# Collection from a field-free layer behind a back-illuminated pixel

## Question

A model silicon pixel is illuminated through an etched, unpassivated back surface at $x=0$, with recombination velocity $S$ = 100000 cm/s. A field-free p-type layer extends from this surface to the depletion edge at $x=d$. The thickness $d$ = 5 µm and the electron diffusion coefficient $D$ = 25 cm²/s are assumed values. Electrons are born at the depth $z$ = 0.5 µm.

Find the probability $P$ that an electron is collected. Then predict the sign and size of the response, first by reasoning and then by calculation, to each of these separate changes:

- (a) $S$ is divided by 10.
- (b) $S$ is multiplied by 10.
- (c) $D$ is doubled.
- (d) $d$ is halved at fixed $z$.
- (e) $z$ is doubled.
- (f) Bulk recombination is admitted, with an assumed lifetime $\tau$ = 10 µs.

## Solution

### Premises and starting state

The excess electron density $n(x)$ is small compared with the hole density, and the electrons move by diffusion with uniform $D$. Bulk recombination is omitted except in (f). The back surface imposes $Dn'(0)=Sn(0)$. The depletion edge is a continuous absorbing plane, $n(d)=0$, and $P$ counts arrival anywhere on it.

Place a steady source of $G$ electrons per unit area and time at $x=z$, with $0<z<d$. It divides into a flux $J_b$ toward the back surface and a collected flux $J_c$, so that $P=J_c/G$. Since $n''=0$ on either side of the source, both profiles are linear:

$$J_b=Sn(0)=D\,\frac{n(z)-n(0)}{z},\qquad J_c=D\,\frac{n(z)}{d-z}.$$

The first relation gives $n(z)=J_b(z+\ell)/D$, where $\ell=D/S$. The odds of collection against loss are therefore

$$\Omega=\frac{J_c}{J_b}=\frac{z+\ell}{d-z},$$

and $G=J_b+J_c$ gives

$$\boxed{P=\frac{\Omega}{1+\Omega}=\frac{z+\ell}{d+\ell}=\frac{1+Sz/D}{1+Sd/D}}$$

The surface thus acts as a perfect absorber moved outward by $\ell$. The odds are the distance to this displaced absorber divided by the distance to the depletion edge. In the starting state $\ell$ = 2.50 µm, $\Omega$ = 0.667 and $P$ = 0.400.

### Predictions by reasoning

**(a)** The length $\ell$ grows tenfold while $z$ stays fixed, so the odds rise by a factor below 10. Hence $P$ rises but stays below 0.870.

**(b)** The displaced absorber moves toward the real surface, so $P$ falls. Even at $\ell=0$ an electron must diffuse back through the distance $z$ to be lost, so $P$ stays above $z/d$ = 0.100.

**(c)** The result contains $D$ and $S$ through their ratio, so doubling $D$ is equivalent to halving $S$. The odds less than double, and $P$ rises but stays below 0.571.

**(d)** The distance $d-z$ shrinks to less than half, and the numerator of $\Omega$ is unchanged. The odds more than double, so $P$ rises above 0.571. Halving the thickness therefore gains more than doubling $D$.

**(e)** The numerator of $\Omega$ grows by the factor $1+z/(z+\ell)$ = 1.17 and the denominator shrinks. Hence $P$ rises above 0.438.

**(f)** A second loss channel lowers $P$. The diffusion time across the layer is of order $d^2/(2D)$ = 5 ns, so the relative loss should be of order $d^2/(2D\tau)$ = 0.050 %.

### Calculation

Differentiating the result gives the response to small changes:

$$\frac{\partial\ln P}{\partial\ln S}=-\frac{\partial\ln P}{\partial\ln D}=-\frac{\ell\,(d-z)}{(z+\ell)(d+\ell)},$$

$$\frac{\partial\ln P}{\partial\ln d}=-\frac{d}{d+\ell},\qquad \frac{\partial\ln P}{\partial\ln z}=\frac{z}{z+\ell}.$$

These signs hold throughout $0<z<d$ and confirm (a) to (e). In the starting state the logarithmic derivatives are −0.500 for $S$, −0.667 for $d$ and 0.167 for $z$. For the finite changes, the new parameters are inserted into $\Omega$ and $P$:

| Case | Factor on odds | Predicted $P$ | Calculated $P$ | Relative change of $P$ |
|---|---|---|---|---|
| (a) $S/10$ | 8.50 | below 0.870 | 0.850 | +112 % |
| (b) $10S$ | 0.250 | above 0.100 | 0.143 | −64.3 % |
| (c) $2D$ | 1.83 | below 0.571 | 0.550 | +37.5 % |
| (d) $d/2$ | 2.25 | above 0.571 | 0.600 | +50 % |
| (e) $2z$ | 1.31 | above 0.438 | 0.467 | +16.7 % |

In (f) the density obeys $n''=n/L^2$ on either side of the source, with $L=\sqrt{D\tau}$ = 158 µm. The solutions that satisfy the back and front boundary conditions are, respectively,

$$u(x)=\ell\cosh\frac{x}{L}+L\sinh\frac{x}{L},\qquad v(x)=\sinh\frac{d-x}{L}.$$

Continuity at the source gives $n=A\,u(x)v(z)$ for $x<z$ and $n=A\,u(z)v(x)$ for $x>z$, with a constant $A$. The two outgoing fluxes add up to $G=DA\,(u'v-uv')$, taken at $x=z$. The bracket is independent of position and equals $u(d)/L$. The collected flux is $J_c=-Dn'(d)=DA\,u(z)/L$, so

$$P_\tau=\frac{u(z)}{u(d)}=\frac{\ell\cosh(z/L)+L\sinh(z/L)}{\ell\cosh(d/L)+L\sinh(d/L)},$$

which returns to $P$ as $L\to\infty$. The relative loss is $1-P_\tau/P$ = 0.027 %, about half the estimate. It is less than a hundredth of each relative change in the table, so omitting bulk recombination is justified for this model at the assumed lifetime.

The gains rank as (a), (d), (c), (e), from largest to smallest, while (b) and (f) lower the collection probability.

This ranking of the gains belongs to the starting value of $S$, as the plot of $P=(1+Sz/D)/(1+Sd/D)$ against $S$ shows for $D$ = 25 cm²/s, $d$ = 5 µm and $z$ = 0.5 µm, and for the changes (c), (d) and (e). The starting curve falls from nearly 1 toward $z/d$ = 0.100, with (a) and (b) lying on it one decade to either side of the marked $S$. Doubling $D$ only shifts this curve to the right by a factor of 2, whereas halving $d$ or doubling $z$ doubles its limit at large $S$, so (e) overtakes (c) at a more strongly recombining surface.

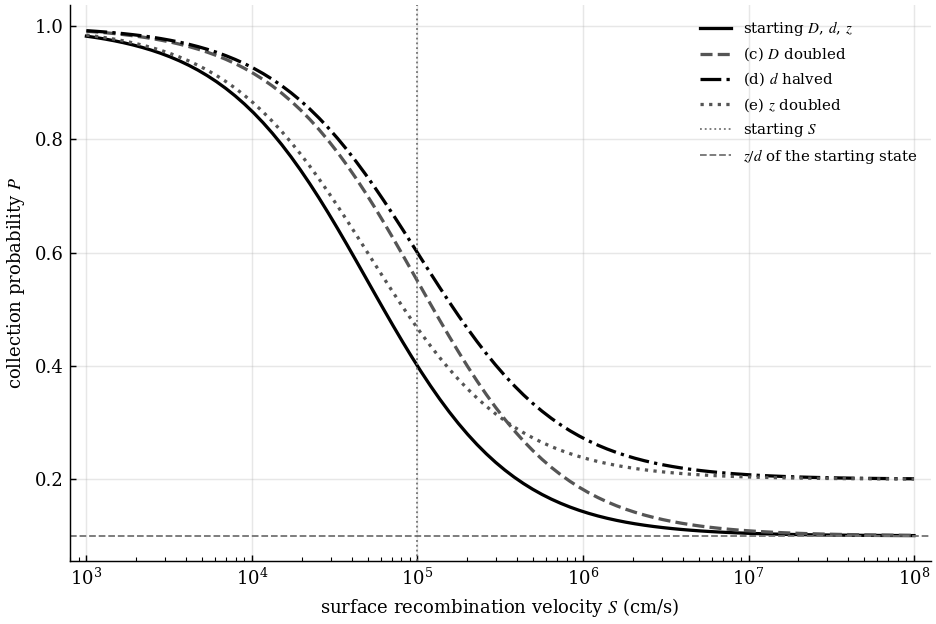

